\section*{Gr\"uneisen mode sum and the sign change of thermal expansion}

A crystal expands on heating when its vibrations push outwards harder as they gain energy. Modes whose frequency falls on compression pull inwards instead. This guide derives the linear expansion coefficient as a sum over modes, finds the condition for its zero, and places that zero in a model of germanium. At each \textbf{Predict}, cover the lines below and write down your answer first.

\subsection*{Premises and conventions}

\begin{enumerate}
\item The crystal is cubic, in thermal equilibrium at a fixed hydrostatic pressure $P$, and keeps its cubic shape. Its volume $V$ fixes its structure.
\item The vibrations are independent harmonic oscillators with angular frequencies $\omega_i(V)>0$, which depend on volume but not explicitly on temperature. This is the quasi-harmonic premise. The three uniform translations are left out of the sum.
\item The rest of the free energy is a static energy $U_0(V)$, independent of temperature.
\item The isothermal bulk modulus $B=-V(\partial P/\partial V)_T$ is positive.
\end{enumerate}

The mode Gr\"uneisen parameter is defined by
\begin{equation}
\gamma_i=-\frac{d\ln\omega_i}{d\ln V}=-\frac{V}{\omega_i}\frac{d\omega_i}{dV}.
\label{eq:gamma}
\end{equation}
A positive $\gamma_i$ means that the frequency rises on compression. The linear expansion coefficient is $\alpha=L^{-1}(\partial L/\partial T)_P$ for an edge of length $L$.

\subsection*{Step 1: one oscillator}

Write $x_i=\hbar\omega_i/(k_BT)$. The levels are $(n+\tfrac12)\hbar\omega_i$ with $n=0,1,2,\dots$, so the partition function is a geometric series:
\begin{equation}
Z_i=\sum_{n=0}^{\infty}e^{-(n+1/2)x_i}=\frac{e^{-x_i/2}}{1-e^{-x_i}}=\frac{1}{2\sinh(x_i/2)}.
\end{equation}
The free energy $f_i=-k_BT\ln Z_i$ is therefore
\begin{equation}
f_i=k_BT\ln\!\left[2\sinh\frac{x_i}{2}\right].
\end{equation}
At fixed volume $\partial x_i/\partial T=-x_i/T$. The mean energy follows as
\begin{equation}
E_i=f_i-T\frac{\partial f_i}{\partial T}=\frac{\hbar\omega_i}{2}\coth\frac{x_i}{2},
\label{eq:energy}
\end{equation}
and one more temperature derivative gives the heat capacity of the mode at constant volume,
\begin{equation}
C_i=\left(\frac{\partial E_i}{\partial T}\right)_V=k_B\,\frac{(x_i/2)^2}{\sinh^2(x_i/2)}.
\label{eq:heat}
\end{equation}
Every $C_i$ is positive at $T>0$.

\subsection*{Step 2: the pressure}

\textbf{Predict.} The pressure is $P=-(\partial F/\partial V)_T$ with $F=U_0+\sum_i f_i$. Volume enters $f_i$ through $\omega_i$. Which mechanical quantity of the oscillator will multiply $\gamma_i$?

It is the mean energy. At fixed temperature,
\begin{equation}
\frac{\partial f_i}{\partial\omega_i}=k_BT\,\coth\frac{x_i}{2}\,\frac{\hbar}{2k_BT}=\frac{E_i}{\omega_i}.
\end{equation}
The chain rule and the definition \eqref{eq:gamma} then give
\begin{equation}
P=-\frac{dU_0}{dV}-\sum_i\frac{E_i}{\omega_i}\frac{d\omega_i}{dV}
=-\frac{dU_0}{dV}+\frac1V\sum_i\gamma_iE_i.
\label{eq:pressure}
\end{equation}
A mode with $\gamma_i>0$ adds a positive pressure, and a mode with $\gamma_i<0$ adds a tension.

\subsection*{Step 3: heating at constant volume}

\textbf{Predict.} Differentiate \eqref{eq:pressure} with respect to $T$ at constant $V$. Which factors survive unchanged?

The static term vanishes, because $U_0$ depends on volume alone. The factors $1/V$ and $\gamma_i$ are constant at fixed volume, so the derivative acts on $E_i$:
\begin{equation}
\left(\frac{\partial P}{\partial T}\right)_V=\frac1V\sum_i\gamma_iC_i.
\label{eq:dpdt}
\end{equation}
The zero-point energy contributes to $P$ but drops out here, since it does not depend on temperature at fixed volume.

\subsection*{Step 4: from pressure to expansion}

Now release the volume and hold the pressure. The differential of $P(V,T)$ must vanish:
\begin{equation}
0=\left(\frac{\partial P}{\partial T}\right)_V dT+\left(\frac{\partial P}{\partial V}\right)_T dV .
\end{equation}
Insert $(\partial P/\partial V)_T=-B/V$ and solve for the relative volume change:
\begin{equation}
\frac1V\left(\frac{\partial V}{\partial T}\right)_P=\frac1B\left(\frac{\partial P}{\partial T}\right)_V .
\label{eq:volume}
\end{equation}

\textbf{Predict.} What factor connects this volume coefficient with $\alpha$?

Because the shape stays cubic, $V\propto L^3$, so $d\ln V=3\,d\ln L$ and the left side of \eqref{eq:volume} equals $3\alpha$. With \eqref{eq:dpdt},
\begin{equation}
\boxed{\;\alpha=\frac{1}{3BV}\sum_i\gamma_iC_i\;}
\label{eq:main}
\end{equation}
Here $V$ is the volume of the whole crystal and the sum runs over all its modes. Equivalently, both may be taken per primitive cell.

\subsection*{Step 5: the condition for a zero}

Since $BV>0$, the sign of $\alpha$ is the sign of the sum. Separate the modes by the sign of $\gamma_i$. At $T>0$ the coefficient vanishes if and only if
\begin{equation}
\sum_{\gamma_i>0}\gamma_iC_i=\sum_{\gamma_i<0}|\gamma_i|\,C_i .
\label{eq:balance}
\end{equation}
The grouping is by the sign of $\gamma_i$, not by the name of a branch. If the modes with negative $\gamma_i$ are the transverse acoustic ones, \eqref{eq:balance} is a balance between these and all other modes.

\subsection*{Step 6: why temperature can reverse the sign}

Let $n_s$ soft modes share one frequency $\omega_s$ and one parameter $\gamma_s=-g$ with $g>0$. Let every other mode $j$ have $\omega_j>\omega_s$ and $\gamma_j>0$. Hold all frequencies and Gr\"uneisen parameters at their values for one reference volume. Compare the two sides of \eqref{eq:balance} through their ratio:
\begin{equation}
R(T)=\frac{\sum_j\gamma_jC_j}{n_s\,g\,C_s},\qquad
\alpha=\frac{n_s\,g\,C_s}{3BV}\,\bigl[R(T)-1\bigr].
\label{eq:ratio}
\end{equation}

\textbf{Predict.} Does $R$ rise or fall on heating?

From \eqref{eq:heat}, with $x\propto1/T$,
\begin{equation}
\frac{d\ln C}{d\ln T}=\varphi(x)-2,\qquad \varphi(x)=x\coth\frac x2 .
\end{equation}
The function $\varphi$ increases for $x>0$, because
\begin{equation}
\varphi'(x)=\frac{\sinh x-x}{2\sinh^2(x/2)}>0 .
\end{equation}
Since $x_j>x_s$, it follows that
\begin{equation}
\frac{d\ln(C_j/C_s)}{d\ln T}=\varphi(x_j)-\varphi(x_s)>0 .
\end{equation}
Each ratio $C_j/C_s$ rises with temperature, and so does their positive combination $R$.

The end points follow from
\begin{equation}
\frac{C_j}{C_s}=\left(\frac{\omega_j}{\omega_s}\right)^2\frac{\sinh^2(x_s/2)}{\sinh^2(x_j/2)} .
\end{equation}
As $T\to0$, the quotient of hyperbolic sines approaches $e^{-(x_j-x_s)}$, which tends to zero. As $T\to\infty$, both heat capacities tend to $k_B$ and their ratio tends to 1. Thus $R$ climbs from 0 to
\begin{equation}
R_\infty=\frac{\sum_j\gamma_j}{n_s\,g}.
\end{equation}
If $R_\infty>1$, $R$ passes through 1 once, and $\alpha$ changes from negative to positive on heating. If $R_\infty\le1$, $\alpha$ stays negative at every finite positive temperature. The soft modes are excited first, while the stiffer modes need a higher temperature to overtake them.

\subsection*{Numerical illustration: a germanium model near 40 K}

The primitive cell of germanium holds two atoms and thus six vibrational branches. The model gives each cell six oscillators, one per branch, with these inputs:

\begin{itemize}
\item Two transverse acoustic oscillators have an assumed wavenumber of 80~cm$^{-1}$ and an assumed $\gamma_T=-g$ with $g=$ 0.05.
\item One longitudinal acoustic oscillator has an assumed wavenumber of 200~cm$^{-1}$.
\item Three optical oscillators are all assigned the compiled transverse optical wavenumber of 300.9~cm$^{-1}$ (300~K, Ioffe Institute).
\item The last four oscillators share one parameter $\gamma_+$, an assumption that leaves a single number to fit.
\item The cell volume is an assumed $v=$ 45~\AA$^3$. The bulk modulus is the compiled 75.8~GPa (mostly room temperature, Toher 2017), used as the isothermal $B$.
\end{itemize}

All these values are assumed to hold at every temperature considered. A wavenumber $\tilde\nu$ corresponds to the temperature $\Theta=hc\tilde\nu/k_B$, which gives $\Theta_T=$ 115~K, $\Theta_L=$ 288~K and $\Theta_O=$ 433~K. Let $c_b(T)=C_b/k_B$, evaluated from \eqref{eq:heat} with $x=\Theta_b/T$. Equation \eqref{eq:main}, taken per cell, becomes
\begin{equation}
\alpha(T)=\frac{k_B}{3Bv}\Bigl\{\gamma_+\bigl[c_L(T)+3c_O(T)\bigr]-2g\,c_T(T)\Bigr\}.
\label{eq:model}
\end{equation}

\textbf{Predict.} One measured expansion coefficient fixes $\gamma_+$. How?

Take the compiled $\alpha_r=$ 5.7~ppm/K at $T_r=$ 293~K (Kaye and Laby Online) and solve \eqref{eq:model}:
\begin{equation}
\gamma_+=\frac{3Bv\alpha_r/k_B+2g\,c_T(T_r)}{c_L(T_r)+3c_O(T_r)} .
\end{equation}
The result is $\gamma_+=$ 1.26. The condition of Step 6 is met, since $R_\infty=4\gamma_+/(2g)=$ 50.4 exceeds 1. The model therefore has one sign change, at the temperature $T_0$ that solves
\begin{equation}
\gamma_+\bigl[c_L(T_0)+3c_O(T_0)\bigr]=2g\,c_T(T_0).
\end{equation}
The numerical root is $T_0=$ 39.1~K.

\textbf{Predict.} At 40~K, which side of the balance wins?

This temperature lies above $T_0$, so the stiffer modes win. At 40~K they contribute $+$0.0781~ppm/K, while the transverse acoustic modes contribute $-$0.0706~ppm/K. The sum is $\alpha=$ 0.0075~ppm/K. Both $T_0$ and this sum rest on the assumed parameters and are results of the model: near 40~K its expansion almost vanishes because two opposing contributions nearly cancel, while its modes still store heat.

The plot below shows the two contributions and their sum $\alpha(T)$ in the model, with $g=$ 0.05, $\gamma_+=$ 1.26 and all frequencies, $B$ and $v$ held fixed. On heating, the negative transverse acoustic contribution grows first and pulls $\alpha$ below zero. The stiffer modes then catch up, and the sum crosses zero at $T_0=$ 39.1~K.

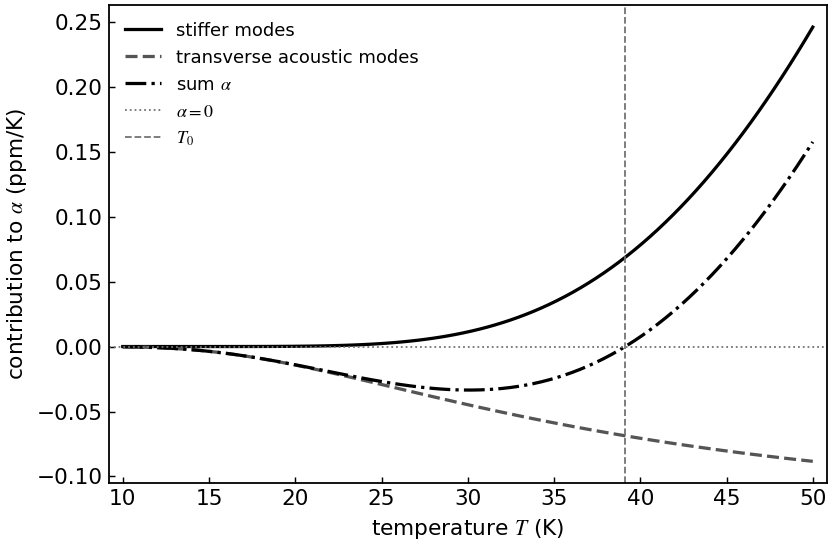

